\section{The sensitivity integral in run-to-run control}

Runs are numbered by an integer $k$. In run $k$ a recipe setting $u_k$, counted from its nominal value, produces a measured output $y_k$, counted from the target. The process is taken to have a constant static gain $\beta\neq0$ and an additive disturbance $d_k$:
\begin{equation}
y_k=\beta u_k+d_k .
\label{eq:process}
\end{equation}
The symbol $z$ denotes both the forward shift, $zy_k=y_{k+1}$, and the complex variable of transfer functions. Frequencies $\omega$ are in radians per run and lie in $0\le\omega\le\pi$. The period is $2\pi/\omega$ runs, so $\omega=\pi$ is an alternation from run to run. Logarithms are natural.

\subsection*{Problem 1. The sensitivity function}

The setting is chosen by a linear law of finite order $n$ with constant real coefficients,
\begin{equation}
u_k+D_1u_{k-1}+\dots+D_nu_{k-n}=-\left(N_1y_{k-1}+\dots+N_ny_{k-n}\right).
\label{eq:law}
\end{equation}
The absence of $y_k$ on the right expresses a delay of at least one run; a longer delay makes the first coefficients $N_1,N_2,\dots$ vanish. Find the transfer function $S$ from $d$ to $y$ in factored form, and state when the loop is stable.

\paragraph{Solution.}
Define
\[
D(z)=z^n+D_1z^{n-1}+\dots+D_n,\qquad N(z)=N_1z^{n-1}+\dots+N_n .
\]
The law reads $Du=-Ny$, and the controller transfer function is $C=N/D$. The zeros $p_1,\dots,p_n$ of $D$ are called the controller poles. Applying $D$ to \eqref{eq:process} gives $Dy=-\beta Ny+Dd$, or
\begin{equation}
\chi(z)\,y=D(z)\,d,\qquad \chi=D+\beta N .
\label{eq:loop}
\end{equation}
Because of the delay, $N$ has lower degree than $D$. Hence $\chi$, like $D$, has degree $n$ and leading coefficient 1. If its zeros, the closed-loop poles, are $c_1,\dots,c_n$, the sensitivity function is
\begin{equation}
S(z)=\frac{1}{1+\beta C(z)}=\frac{D(z)}{\chi(z)}=\prod_{j=1}^{n}\frac{z-p_j}{z-c_j}.
\label{eq:S}
\end{equation}
No constant stands in front of the product, so $S\to1$ as $z\to\infty$: a disturbance pulse reaches the output at full size in the run in which it occurs.

The free solutions of \eqref{eq:loop} are combinations of $c_j^k$ multiplied by polynomials in $k$. They all decay when every $|c_j|<1$, and this is what \emph{stable} means below. It is a condition on the closed loop, and it allows controller poles on or outside the unit circle. In a stable loop the disturbance $e^{i\omega k}$ leaves, after the transient, the output $S(e^{i\omega})e^{i\omega k}$. Variation at frequency $\omega$ is therefore suppressed where $|S|<1$ and amplified where $|S|>1$, relative to running with a fixed setting.

\subsection*{Problem 2. The contribution of one factor}

For any complex number $a$, evaluate
\[
J(a)=\frac{1}{2\pi}\int_{-\pi}^{\pi}\ln\left|e^{i\omega}-a\right|d\omega ,
\]
including the case $|a|=1$.

\paragraph{Solution.}
For $|a|<1$,
\[
\ln\left|e^{i\omega}-a\right|=\ln\left|1-ae^{-i\omega}\right|
=-\operatorname{Re}\sum_{l=1}^{\infty}\frac{a^l}{l}\,e^{-il\omega}.
\]
The series converges uniformly, and each term integrates to zero over a full period. Thus $J(a)=0$.

For $|a|>1$, write $|e^{i\omega}-a|=|a|\,|1-e^{i\omega}/a|$. The same expansion, now in powers of $1/a$, shows that the second factor contributes nothing, and $J(a)=\ln|a|$.

For $|a|=1$, a shift of $\omega$ shows that $J(a)=J(1)$. Since $|e^{i\omega}-1|=2|\sin(\omega/2)|$, the singularity at $\omega=0$ is logarithmic and $J(1)$ is finite. Take the logarithm of
\[
\left|e^{2i\omega}-1\right|=\left|e^{i\omega}-1\right|\left|e^{i\omega}+1\right|
\]
and average over $\omega$. The left side gives $J(1)$, because $2\omega$ covers the circle twice. The right side gives $J(1)+J(-1)=2J(1)$. Hence $J(1)=0$, and the three cases combine into
\begin{equation}
J(a)=\ln\max(1,|a|).
\label{eq:J}
\end{equation}

\subsection*{Problem 3. The sensitivity integral}

(a) Evaluate $\int_0^\pi\ln|S(e^{i\omega})|\,d\omega$ for a stable loop of the form \eqref{eq:process}, \eqref{eq:law}. (b) Find what changes if the delay is removed.

\paragraph{Solution.}
(a) The coefficients are real, so $|S(e^{i\omega})|$ is even in $\omega$, and the integral from $0$ to $\pi$ is half that over the full period. The logarithm turns the product \eqref{eq:S} into a sum:
\[
\int_0^\pi\ln|S(e^{i\omega})|\,d\omega=\pi\sum_{j=1}^{n}\left[J(p_j)-J(c_j)\right].
\]
Stability and \eqref{eq:J} make every $J(c_j)$ zero. What remains is
\begin{equation}
\int_0^\pi\ln|S(e^{i\omega})|\,d\omega=\pi\ln\Gamma,\qquad
\Gamma=\prod_{j=1}^{n}\max(1,|p_j|)\ge1 .
\label{eq:general}
\end{equation}
If no controller pole lies outside the unit circle, then $\Gamma=1$ and
\begin{equation}
\boxed{\int_0^\pi\ln|S(e^{i\omega})|\,d\omega=0 .}
\label{eq:bode}
\end{equation}
This is the discrete form of Bode's sensitivity integral. Its premises are a constant static gain, a linear time-invariant law of finite order, at least one run of delay, a stable closed loop, and no controller pole outside the unit circle. Poles on the circle, such as the pole $z=1$ of an integrator, are admitted by Problem 2. Within these premises the result does not depend on the gain, the tuning or the length of the delay. On a linear frequency axis, the area of $\ln|S|$ below zero equals the area above zero.

(b) Add a term $-N_0y_k$ to the right side of \eqref{eq:law}, with $1+\beta N_0\neq0$, and suppose that the loop is stable. The leading coefficient of $\chi$ becomes $1+\beta N_0$, which divides the product in \eqref{eq:S}. The right side of \eqref{eq:general} then acquires the term $-\pi\ln|1+\beta N_0|$. For example, $u_k=-N_0y_k$ with $\beta N_0>0$ gives $S=1/(1+\beta N_0)<1$ at every frequency. The delay in \eqref{eq:law} is what excludes such uniform suppression.

\subsection*{Problem 4. The price of suppressing slow variation}

A loop obeys \eqref{eq:bode} and achieves $|S|\le\varepsilon<1$ on the band $0\le\omega\le\omega_b<\pi$. Put $f=\omega_b/\pi$. Spectra $\Phi$ are normalised so that the variance is $\pi^{-1}\int_0^\pi\Phi\,d\omega$; white noise of variance $\sigma^2$ then has $\Phi=\sigma^2$.

(a) Bound from below the peak $M$ of $|S|$ on $\omega_b\le\omega\le\pi$. (b) Bound from below the factor $G$ by which the loop multiplies the variance of a white disturbance. (c) For any stable loop of Problem 1, bound the output variance for a stationary disturbance whose spectrum $\Phi_d$ has an integrable logarithm.

\paragraph{Solution.}
(a) Split the integral at $\omega_b$ and bound each part:
\[
0=\int_0^{\omega_b}\ln|S|\,d\omega+\int_{\omega_b}^{\pi}\ln|S|\,d\omega
\le\omega_b\ln\varepsilon+(\pi-\omega_b)\ln M .
\]
Therefore
\begin{equation}
M\ge\varepsilon^{-f/(1-f)}>1 .
\label{eq:peak}
\end{equation}
Suppression of the slow band forces amplification at some faster frequency. The bound grows without limit as $\varepsilon\to0$ at fixed $f$, and as $f\to1$ at fixed $\varepsilon$.

(b) The output spectrum is $\Phi_y=|S|^2\Phi_d$, so $G=\pi^{-1}\int_0^\pi|S|^2d\omega$. Let $A\le2\ln\varepsilon$ be the mean of $\ln|S|^2$ over the slow band. By \eqref{eq:bode}, its mean over the remaining band is $-fA/(1-f)$. Jensen's inequality states that the mean of a positive function is at least the exponential of the mean of its logarithm, with equality just for a constant function. Applied to each band it gives
\[
G\ge fe^{A}+(1-f)\,e^{-fA/(1-f)} .
\]
The derivative of the right side with respect to $A$ is $f\,[e^{A}-e^{-fA/(1-f)}]$, which is negative for $A<0$. The smallest value thus occurs at $A=2\ln\varepsilon$, and it exceeds the value 1 taken at $A=0$:
\begin{equation}
G\ge f\varepsilon^2+(1-f)\,\varepsilon^{-2f/(1-f)}>1 .
\label{eq:noise}
\end{equation}

(c) By \eqref{eq:general}, the mean of $\ln\Phi_y=\ln|S|^2+\ln\Phi_d$ over all frequencies exceeds that of $\ln\Phi_d$ by $2\ln\Gamma$. Jensen's inequality on the whole interval gives
\begin{equation}
\sigma_y^2\ge\Gamma^2\sigma_*^2,\qquad
\sigma_*^2=\exp\left(\frac1\pi\int_0^\pi\ln\Phi_d\,d\omega\right).
\label{eq:floor}
\end{equation}
With $\Gamma=1$, feedback leaves the geometric mean of the spectrum unchanged. It cannot lower the variance, which is the arithmetic mean, below $\sigma_*^2$, and equality requires a white output.

\subsection*{Problem 5. The double-EWMA controller}

A controller with a model gain $b\neq0$ infers the disturbance as $m_k=y_k-bu_k$. It forms two exponentially weighted moving averages (EWMA), with weights $0<\lambda_1,\lambda_2\le1$, and cancels the resulting forecast:
\begin{equation}
\begin{aligned}
a_k&=\lambda_1m_k+(1-\lambda_1)a_{k-1},\\
v_k&=\lambda_2(m_k-a_{k-1})+(1-\lambda_2)v_{k-1},\\
u_{k+1}&=-(a_k+v_k)/b .
\end{aligned}
\label{eq:dewma}
\end{equation}
(a) Find $S$ and the range of the gain ratio $\xi=\beta/b$ in which the loop is stable. (b) Locate the suppressed and the amplified frequencies.

\paragraph{Solution.}
(a) Write $\Lambda=\lambda_1+\lambda_2$, $\mu=\lambda_1\lambda_2$, $r_j=1-\lambda_j$ and
\[
R(z)=(z-r_1)(z-r_2)=(z-1)^2+\Lambda(z-1)+\mu .
\]
The first recursion gives $a=\lambda_1z\,m/(z-r_1)$. The input of the second is then $m-z^{-1}a=(z-1)\,m/(z-r_1)$, so that $v=\lambda_2z(z-1)\,m/R$. The third line becomes $bu=-Fm$, with the forecast filter
\[
F=\frac{\Lambda(z-1)+\mu}{R},\qquad 1-F=\frac{(z-1)^2}{R}.
\]
Inserting $m=y-bu$ and solving for $u=-Cy$ yields
\begin{equation}
C=\frac{F}{b\,(1-F)}=\frac{\Lambda(z-1)+\mu}{b\,(z-1)^2}.
\label{eq:C}
\end{equation}
This law has the form \eqref{eq:law}, with both controller poles at $z=1$. With the abbreviations
\[
g=\xi\Lambda,\qquad h=\xi\mu,\qquad q=g-h,\qquad E=4-2g+h,
\]
the sensitivity function is
\begin{equation}
S=\frac{(z-1)^2}{\chi(z)},\qquad \chi(z)=z^2+(g-2)z+1-q .
\label{eq:Sd}
\end{equation}
By the Jury criterion, a real quadratic with leading coefficient 1 has both zeros inside the unit circle if and only if $\chi(1)>0$, $\chi(-1)>0$ and $|\chi(0)|<1$. Here $\chi(1)=h$, which requires $\xi>0$, and $\chi(-1)=E$. For $\xi>0$ we have $q>0$, because $\Lambda>\mu$, and so $\chi(0)<1$. The remaining inequality $\chi(0)>-1$ follows from $\chi(1)+\chi(-1)=2[1+\chi(0)]$. The condition $E>0$ thus completes the stable range,
\begin{equation}
0<\xi<\xi_{\max}=\frac{4}{2\Lambda-\mu}.
\label{eq:stable}
\end{equation}
Throughout this range all premises of \eqref{eq:bode} hold, whether or not the model gain is correct.

(b) Let $s=|e^{i\omega}-1|^2=4\sin^2(\omega/2)$, which rises from 0 to 4. On the unit circle $\chi/z$ has real part $h-(2-q)s/2$ and imaginary part $q\sin\omega$. Squaring and adding, with $\sin^2\omega=s-s^2/4$, gives
\begin{equation}
|S|^2=\frac{s^2}{h^2+(gq-2h)\,s+(1-q)\,s^2}.
\label{eq:mag}
\end{equation}
Hence $|S|>1$ is equivalent to $qs^2-(gq-2h)s-h^2>0$. The roots of this quadratic have the negative product $-h^2/q$, so one of them is positive:
\begin{equation}
s_c=\frac{gq-2h+\sqrt{(gq-2h)^2+4qh^2}}{2q},\qquad
\omega_c=2\arcsin\frac{\sqrt{s_c}}{2}.
\label{eq:cross}
\end{equation}
Equation \eqref{eq:bode} guarantees $s_c<4$, since otherwise $\ln|S|$ would be negative for all $\omega<\pi$. Every frequency below the crossover $\omega_c$ is suppressed, and every frequency above it is amplified.

If $gq\ge2h$, then $|S|^{-2}=h^2/s^2+(gq-2h)/s+1-q$ decreases with $s$. In that case $|S|$ rises monotonically, its largest value on a slow band is at the band edge, and its peak is
\begin{equation}
M=|S(-1)|=\frac{4}{E}.
\label{eq:M}
\end{equation}

\subsection*{Problem 6. Drift, random walk and noise}

The disturbance is
\begin{equation}
d_k=d_0+\delta k+W_k+\eta_k,\qquad W_k=W_{k-1}+w_k ,
\label{eq:dist}
\end{equation}
where $\eta_k$ and $w_k$ are mutually uncorrelated white sequences with zero means and positive variances $\sigma^2$ and $\sigma_w^2$. (a) Find the mean and variance of the output of the stable loop \eqref{eq:Sd} after the transient. (b) Evaluate the floor $\sigma_*$ and decide whether this loop reaches it.

\paragraph{Solution.}
(a) The numerator $(z-1)^2$ takes a second difference, which annihilates $d_0+\delta k$. The mean output therefore tends to zero for any drift $\delta$.

For the random part, let $x_k$ be the stationary solution of
\[
x_k+(g-2)x_{k-1}+(1-q)x_{k-2}=e_k ,
\]
with $e_k$ white and of unit variance. Multiplying by $x_k$, $x_{k-1}$ and $x_{k-2}$ and averaging gives the Yule--Walker equations for the autocovariances $\gamma_l$ at lag $l$:
\[
\begin{aligned}
\gamma_0+(g-2)\gamma_1+(1-q)\gamma_2&=1,\\
(g-2)\gamma_0+(2-q)\gamma_1&=0,\\
(1-q)\gamma_0+(g-2)\gamma_1+\gamma_2&=0 .
\end{aligned}
\]
Their solution is
\[
\gamma_0=\frac{2-q}{qhE},\qquad\gamma_1=\frac{2-g}{qhE},\qquad
\gamma_2=\frac{(2-g)^2-(1-q)(2-q)}{qhE}.
\]
The response to unit white noise is the second difference of $x$, whose variance is $G=6\gamma_0-8\gamma_1+2\gamma_2$. For the random walk, one factor $z-1$ is used up in turning $W$ into its steps. The response to unit steps is then the first difference of $x$, with variance $H=2(\gamma_0-\gamma_1)$. The two responses are uncorrelated, so
\begin{equation}
\sigma_y^2=G\sigma^2+H\sigma_w^2,\qquad G=\frac{2(2g-h)}{qE},\qquad H=\frac{2}{qE}.
\label{eq:var}
\end{equation}

(b) In any stable loop whose $D$ contains the factor $z-1$, the random part of the output is stationary, with spectrum $|S|^2\Phi_d$ and
\[
\Phi_d=\sigma^2+\frac{\sigma_w^2}{s}.
\]
The proof of \eqref{eq:floor} therefore applies with this $\Phi_d$. Seek a factorisation
\[
\Phi_d=K^2\,\frac{|e^{i\omega}-\theta|^2}{|e^{i\omega}-1|^2},\qquad K>0,\quad 0<\theta<1 .
\]
Since $|e^{i\omega}-\theta|^2=(1-\theta)^2+\theta s$, it requires $K^2\theta=\sigma^2$ and $K(1-\theta)=\sigma_w$, that is, $K^2-\sigma_wK-\sigma^2=0$. The positive root exceeds $\sigma$, so $\theta$ lies in the stated range. By \eqref{eq:J} the mean of $\ln\Phi_d$ is $\ln K^2$, and hence
\begin{equation}
\sigma_*=K=\frac{\sigma_w}{2}+\sqrt{\sigma^2+\frac{\sigma_w^2}{4}} .
\label{eq:star}
\end{equation}
The output is white for $S=(z-1)/(z-\theta)$, which reaches the floor but leaves the mean offset $\delta/(1-\theta)$. The double-EWMA loop removes that offset by its second zero at $z=1$. The same zero makes $\Phi_y$ vanish at $\omega=0$, so its output is not white and $\sigma_y>\sigma_*$.

\subsection*{Problem 7. Late metrology}

Suppose that the reading of run $k$ first becomes available for run $k+2$. The two averages in \eqref{eq:dewma} are kept, and the forecast is extended by one run:
\[
u_{k+2}=-\left[a_k+(1+\lambda_1)v_k\right]/b .
\]
For $b=\beta$, show that the loop is stable and removes a linear drift, and evaluate its sensitivity integral.

\paragraph{Solution.}
With $a$ and $v$ from Problem 5, the forecast filter is now
\[
F=\frac{(\Lambda+\mu)(z-1)+\mu}{zR},\qquad 1-F=\frac{(z-1)^2(z+\Lambda)}{zR}.
\]
The relation $C=F/[b(1-F)]$ gives $D=(z-1)^2(z+\Lambda)$. For $b=\beta$ the characteristic polynomial is $\chi=zR$. Its zeros $0$, $r_1$, $r_2$ lie inside the unit circle for all admitted weights, and the factor $(z-1)^2$ of $D$ removes the drift. The sensitivity function is $S=1-F$, with
\begin{equation}
|S|^2=\frac{s^2\left[(1+\Lambda)^2-\Lambda s\right]}{(\lambda_1^2+r_1s)(\lambda_2^2+r_2s)}.
\label{eq:late}
\end{equation}
The controller has gained a pole at $z=-\Lambda$, so \eqref{eq:general} gives
\begin{equation}
\int_0^\pi\ln|S|\,d\omega=\pi\ln\max(1,\lambda_1+\lambda_2).
\label{eq:lateint}
\end{equation}
For $\lambda_1+\lambda_2\le1$ the two areas still balance. For larger weights the amplified area exceeds the suppressed area, although the loop is stable. The premise on the controller poles in \eqref{eq:bode} is thus independent of closed-loop stability.

\subsection*{Problem 8. Thickness of a sputtered film}

A model sputtering chamber obeys \eqref{eq:process}, with $u_k$ the change in deposition time and $y_k$ the deviation of the film thickness from its target, measured without error. Assume a deposition rate $\beta=1.8$ nm/s and a controller value $b=2.0$ nm/s. Erosion of the sputter source and other changes of the chamber are represented by the additive disturbance \eqref{eq:dist}, with any constant drift and the assumed values $\sigma=0.5$ nm and $\sigma_w=0.3$ nm. All results below belong to this model. Three tunings $(\lambda_1,\lambda_2)$ of the controller \eqref{eq:dewma} are proposed:
\[
\text{A: }(0.2,\ 0.05),\qquad\text{B: }(0.4,\ 0.2),\qquad\text{C: }(0.7,\ 0.5).
\]
(a) Compare their suppression of periods of 50 runs and longer with the amplification that pays for it. (b) Which tuning gives the smallest thickness variance, and how much could another linear law gain? (c) What happens to the sensitivity integral with the late metrology of Problem 7 and $b$ reset to $\beta$? (d) A specification demands $|S|\le0.1$ for all periods of 10 runs and longer, and $|S|\le1.5$ at every frequency. Can any law of the form \eqref{eq:law} meet it?

\paragraph{Solution.}
(a) The gain ratio is $\xi=0.90$, below the limit \eqref{eq:stable} for each tuning, so \eqref{eq:bode} applies. Each tuning also satisfies $gq>2h$. The peak is therefore given by \eqref{eq:M}, and $\varepsilon$ is the value of $|S|$ from \eqref{eq:mag} at the band edge $\omega_b=0.126$, for which $f=0.040$. The areas
\[
I_-=\int_0^{\omega_c}\ln|S|\,d\omega,\qquad I_+=\int_{\omega_c}^{\pi}\ln|S|\,d\omega
\]
in the table are obtained separately, by numerical integration of the logarithm of \eqref{eq:mag} with the crossover \eqref{eq:cross}.

\begin{center}
\begin{tabular}{lccc}
\hline
Tuning & A & B & C\\
\hline
Stability limit $\xi_{\max}$ & 8.16 & 3.57 & 1.95\\
Crossover period $2\pi/\omega_c$ (runs) & 16.4 & 11.9 & 8.6\\
Suppressed area $I_-$ & $-0.287$ & $-0.648$ & $-1.211$\\
Amplified area $I_+$ & 0.287 & 0.648 & 1.211\\
Slow-band level $\varepsilon$ & 0.573 & 0.188 & 0.049\\
Peak $M$ & 1.12 & 1.34 & 1.86\\
Lower bound \eqref{eq:peak} on $M$ & 1.02 & 1.07 & 1.13\\
White-noise factor $G$ & 1.15 & 1.44 & 2.24\\
Lower bound \eqref{eq:noise} on $G$ & 1.02 & 1.10 & 1.23\\
Random-walk factor $H$ & 2.60 & 1.43 & 1.21\\
Thickness deviation $\sigma_y$ (nm) & 0.722 & 0.699 & 0.818\\
\hline
\end{tabular}
\end{center}

In each column $I_-+I_+=0$. From A to C the slow band is suppressed more strongly, both areas grow, and the crossover moves to shorter periods. The larger amplified area must then fit into a narrower band, so the mean of $\ln|S|$ over that band rises. Tuning C reduces slow thickness variation to at most 4.9 percent of its uncontrolled amplitude, and it multiplies an alternation from run to run by 1.86.

The frequency $\omega$ runs along a linear axis in the plot of $\ln|S|$ from \eqref{eq:mag} for the three tunings at $\xi=0.90$, so each curve encloses equal areas below and above zero, once its tail to $-\infty$ at $\omega\to0$, cut off on the left, is included. Each curve crosses zero once, at its own $\omega_c$, and rises to $\ln M$ at $\omega=\pi$. Tuning C, which lies lowest at the band edge $\omega_b=0.126$, lies highest at fast frequencies.

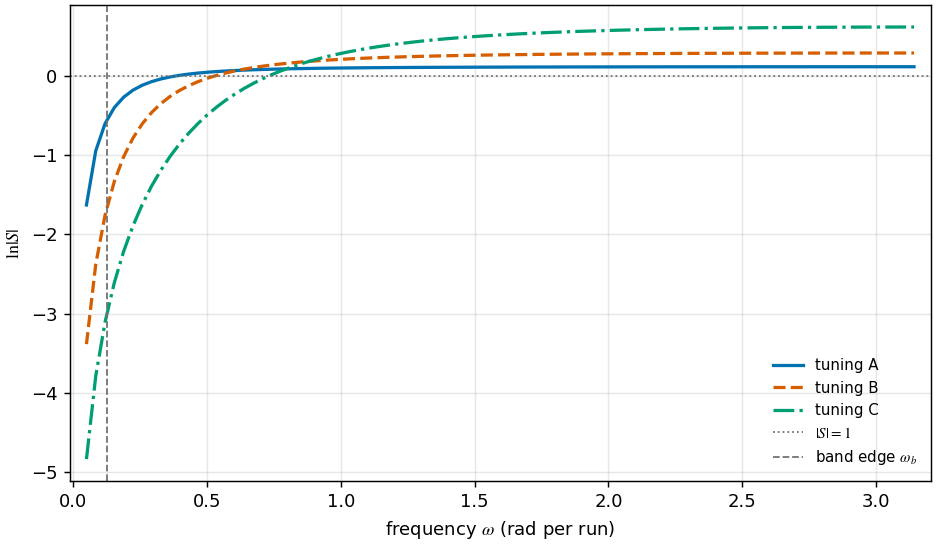

(b) All three tunings remove the mean effect of the drift. In \eqref{eq:var}, $H$ falls from A to C while $G$ rises, and B gives the smallest sum, with $\sigma_y=0.699$ nm. The floor \eqref{eq:star} is $\sigma_*=0.672$ nm. No stable loop of the form \eqref{eq:law} that holds the random walk stationary, whatever its order, can lower the standard deviation of tuning B by more than 3.8 percent.

(c) Tunings A and B have $\Lambda<1$, so their integrals \eqref{eq:lateint} remain zero. Tuning C has $\Lambda=1.2$, which puts a controller pole outside the unit circle and makes the integral $\pi\ln\Lambda=0.573$. Its bound \eqref{eq:floor} rises to $\Lambda\sigma_*=0.806$ nm. Numerical integration of $|S|^2\Phi_d$ with \eqref{eq:late} gives $\sigma_y=1.06$ nm for this loop.

(d) The specified band has $f=0.20$. With $\varepsilon=0.1$, the bound \eqref{eq:peak} requires $M\ge1.78$, which exceeds the permitted peak of 1.5. A controller pole outside the unit circle would add $\pi\ln\Gamma>0$ to the integral and raise this bound. No stable loop of the form \eqref{eq:law} meets the specification, whether it is a double EWMA or a law of higher order. Solving \eqref{eq:peak} for $f$ gives the necessary condition
\begin{equation}
f\le\frac{\ln M}{\ln(M/\varepsilon)},\qquad\text{or}\qquad
\frac{2\pi}{\omega_b}\ge\frac{2\ln(M/\varepsilon)}{\ln M}.
\label{eq:band}
\end{equation}
With the specified suppression and peak, the band of suppressed thickness variation cannot extend to periods shorter than 13.4 runs.